## How long does a stretched gold film take to relax?

**Lecturer:** Here is the problem. A gold film of thickness $h$ = 100 nm lies on a rigid substrate at $T$ = 500 K. Flat, parallel grain boundaries cross its full thickness at a spacing $d$ = 200 nm. Every grain has a (111) plane parallel to the surface. At $t=0$ the mean tensile stress across the boundaries is 100 MPa. Find the relaxation time $\tau$, the time at which the mean stress reaches 20 MPa, and the thickness of matter that each boundary has gained by then.

The elastic constants are compiled room-temperature values listed by D. N. Blaschke: $C_{11}$ = 192.44 GPa, $C_{12}$ = 162.98 GPa and $C_{44}$ = 42 GPa. We use them at 500 K as a premise. Three model parameters are assumed: boundary width $\delta$ = 0.5 nm, boundary diffusivity $D_b$ = 10 nm²/s at this temperature, and atomic volume $\Omega$ = 0.017 nm³.

**Student:** What may the atoms and the grains do?

**Lecturer:** These are the premises:

- Atoms move along the boundaries alone. The free surface is flat and supplies atoms without resistance; the film–substrate interface blocks diffusion.
- Each boundary opens at a rate $\dot u$ that is the same at every depth.
- The substrate holds the period $d$ and the strain along the boundaries fixed. Within a grain the interface carries no shear traction.
- Each grain responds elastically to the through-thickness mean stress $\bar\sigma$.

Tension is positive, and $z$ runs from the surface, $z=0$, to the interface, $z=h$.

### The stress profile

**Student:** Tension pulls the grains apart. Shouldn't atoms leave the boundary?

**Lecturer:** Look at the chemical potential. Inserting an atom lets the normal stress $\sigma$ do work $\Omega\sigma$, so $\mu=\mu_0-\Omega\sigma$. Tension lowers $\mu$, and atoms flow in from the surface. With $1/\Omega$ atoms per volume in the boundary, the Nernst–Einstein relation gives the flux per unit boundary length, positive towards the interface:

$$J=-\frac{\delta D_b}{\Omega k_BT}\frac{\partial\mu}{\partial z}=\frac{\delta D_b}{k_BT}\frac{\partial\sigma}{\partial z}.$$

Atoms that accumulate open the boundary:

$$\dot u=-\Omega\frac{\partial J}{\partial z}=-\frac{\delta D_b\Omega}{k_BT}\frac{\partial^2\sigma}{\partial z^2}.$$

Since $\dot u$ does not depend on $z$, we can integrate twice. The surface sets $\sigma(0)=0$, and the blocked interface sets $\partial\sigma/\partial z=0$ at $z=h$. Hence

$$\sigma(z)=\frac{k_BT\,\dot u}{\delta D_b\Omega}\left(hz-\frac{z^2}{2}\right).$$

**Student:** I object. A parabolic stress would deform the grain faces unevenly, yet you keep the opening uniform.

**Lecturer:** The uniform opening is the premise that closes the model. We don't follow the uneven elastic displacement of the faces; the elastic balance contains the mean stress alone. That mean is

$$\bar\sigma=\frac1h\int_0^h\sigma\,dz=\frac{k_BT\,\dot u}{\delta D_b\Omega}\left(\frac{h^2}{2}-\frac{h^2}{6}\right)=\frac{k_BT\,h^2\,\dot u}{3\,\delta D_b\Omega}.$$

So the 3 comes from averaging the parabola. Solved for the rate,

$$\dot u=\frac{3\,\delta D_b\Omega}{k_BT\,h^2}\,\bar\sigma.$$

### The modulus

**Student:** Now multiply the strain by the biaxial modulus $E/(1-\nu)$. It's a film, after all.

**Lecturer:** Check which strains change. With no stress on the surface plane and in-plane isotropy,

$$\Delta\bar\sigma_x=\frac{E}{1-\nu^2}\left(\Delta\varepsilon_x+\nu\,\Delta\varepsilon_y\right).$$

Your modulus follows from $\Delta\varepsilon_x=\Delta\varepsilon_y$. Parallel boundaries relax the strain across them, $x$, while the strain along them stays fixed, so $\Delta\varepsilon_y=0$ and

$$M=\frac{E}{1-\nu^2}.$$

**Student:** Gold is a cubic crystal. Where do $E$ and $\nu$ come from?

**Lecturer:** From the compliances

$$s_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad s_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad s_{44}=\frac1{C_{44}}.$$

Put $s_0=s_{11}-s_{12}-s_{44}/2$. For perpendicular unit vectors $\mathbf a$ and $\mathbf b$, rotating the cubic compliance tensor gives

$$\frac1E=s_{12}+\frac{s_{44}}2+s_0\sum_i a_i^4,\qquad -\frac{\nu}{E}=s_{12}+s_0\sum_i a_i^2b_i^2.$$

In the (111) plane the sums are $1/2$ and $1/6$ for every in-plane orientation, so the plane is elastically isotropic. Therefore

$$\frac1E=\frac{s_{11}+s_{12}}2+\frac{s_{44}}4,\qquad \frac{\nu}{E}=-\frac{s_{11}+5s_{12}}6+\frac{s_{44}}{12}.$$

The numbers are $E$ = 81.6 GPa, $\nu$ = 0.571 and $M$ = 121 GPa.

**Student:** A Poisson ratio above one half? Then the crystal shrinks when you pull it!

**Lecturer:** Add the other transverse direction. For a cubic crystal, the volume strain per unit uniaxial stress is $s_{11}+2s_{12}$ in every direction. The ratio normal to the film is therefore

$$\nu_z=1-\nu-E(s_{11}+2s_{12}),$$

which is 0.271. The sum $\nu+\nu_z$ is 0.843, below 1, so the volume grows under tension.

### The relaxation time

**Student:** Why should the spacing $d$ matter? Each boundary has the same diffusion path $h$.

**Lecturer:** One boundary must supply the inelastic strain of a whole period. The period is fixed, so elastic stretch is exchanged for opening:

$$\frac{d}{M}\frac{d\bar\sigma}{dt}+\dot u=0
\quad\Longrightarrow\quad
\frac{d\bar\sigma}{dt}=-\frac{3M\delta D_b\Omega}{k_BT\,d\,h^2}\,\bar\sigma.$$

In the fractions $d/M$ and $1/(d\,h^2)$, $d$ is the spacing; in $d\bar\sigma/dt$ it marks the derivative. The solution is

$$\bar\sigma(t)=\bar\sigma(0)\,e^{-t/\tau},\qquad \boxed{\tau=\frac{k_BT\,d\,h^2}{3M\delta D_b\Omega}}.$$

**Student:** Show me that the units give seconds.

**Lecturer:** Evaluate the two parts:

- Numerator: $k_BT\,d\,h^2$ = 1.38 × 10⁻⁴¹ J·m³.
- Denominator: $3M\delta D_b\Omega$ = 3.09 × 10⁻⁴⁴ J·m³/s, because 1 Pa·m³ is 1 J.

Their ratio is **$\tau$ = 447 s**.

**Student:** And with my biaxial modulus?

**Lecturer:** It is larger than $M$ by the factor $1+\nu$, so you would get 284 s, too short for these boundaries.

For the target stress, invert the exponential:

$$t_1=\tau\ln\frac{\bar\sigma(0)}{\bar\sigma(t_1)}.$$

With 100 MPa and 20 MPa this gives **$t_1$ = 719 s**, or 12.0 min.

Time $t$ runs along the horizontal axis, and the curves show the mean stress $\bar\sigma$ for the two moduli, with $h$ = 100 nm, $d$ = 200 nm and $T$ = 500 K held fixed. With $M$ the stress meets the target at $t_1$; with your biaxial modulus it would fall faster and get there after only 458 s.

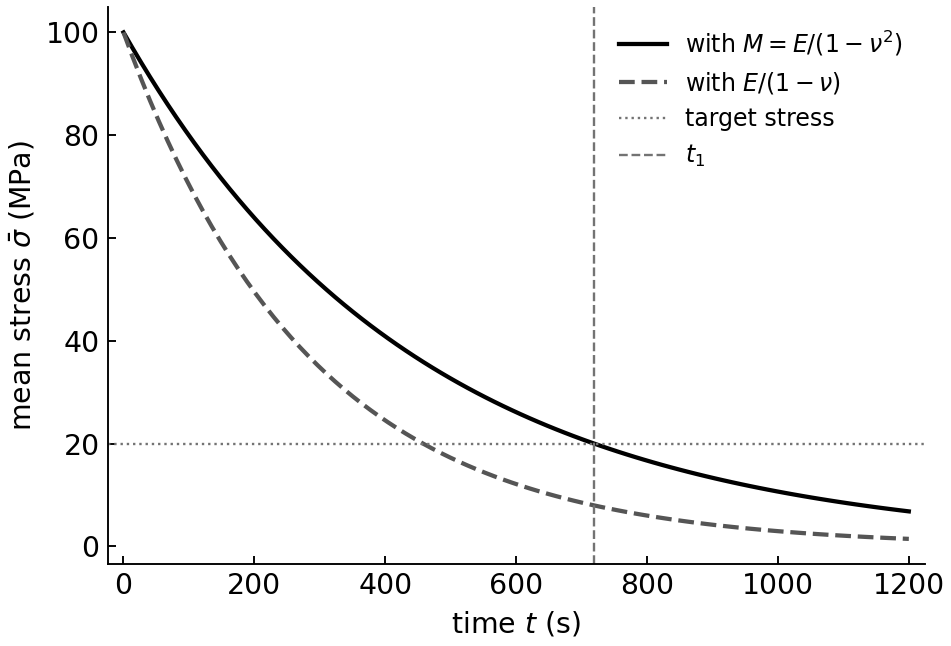

**Student:** How much gold has entered each boundary?

**Lecturer:** Integrate the elastic balance from 0 to $t_1$:

$$u(t_1)=\frac{d}{M}\left[\bar\sigma(0)-\bar\sigma(t_1)\right].$$

The stress drop is 80 MPa, so **$u(t_1)$ = 0.132 nm**.

**Student:** That opening contains no diffusivity. Did you lose it?

**Lecturer:** No. $D_b$ sets how fast the boundary opens; the stress drop, the spacing and the modulus set how far. If you double $D_b$, both $\tau$ and $t_1$ halve, while $u(t_1)$ stays the same. The times rest on the assumed $\delta$, $D_b$ and $\Omega$, so they are results for this model film.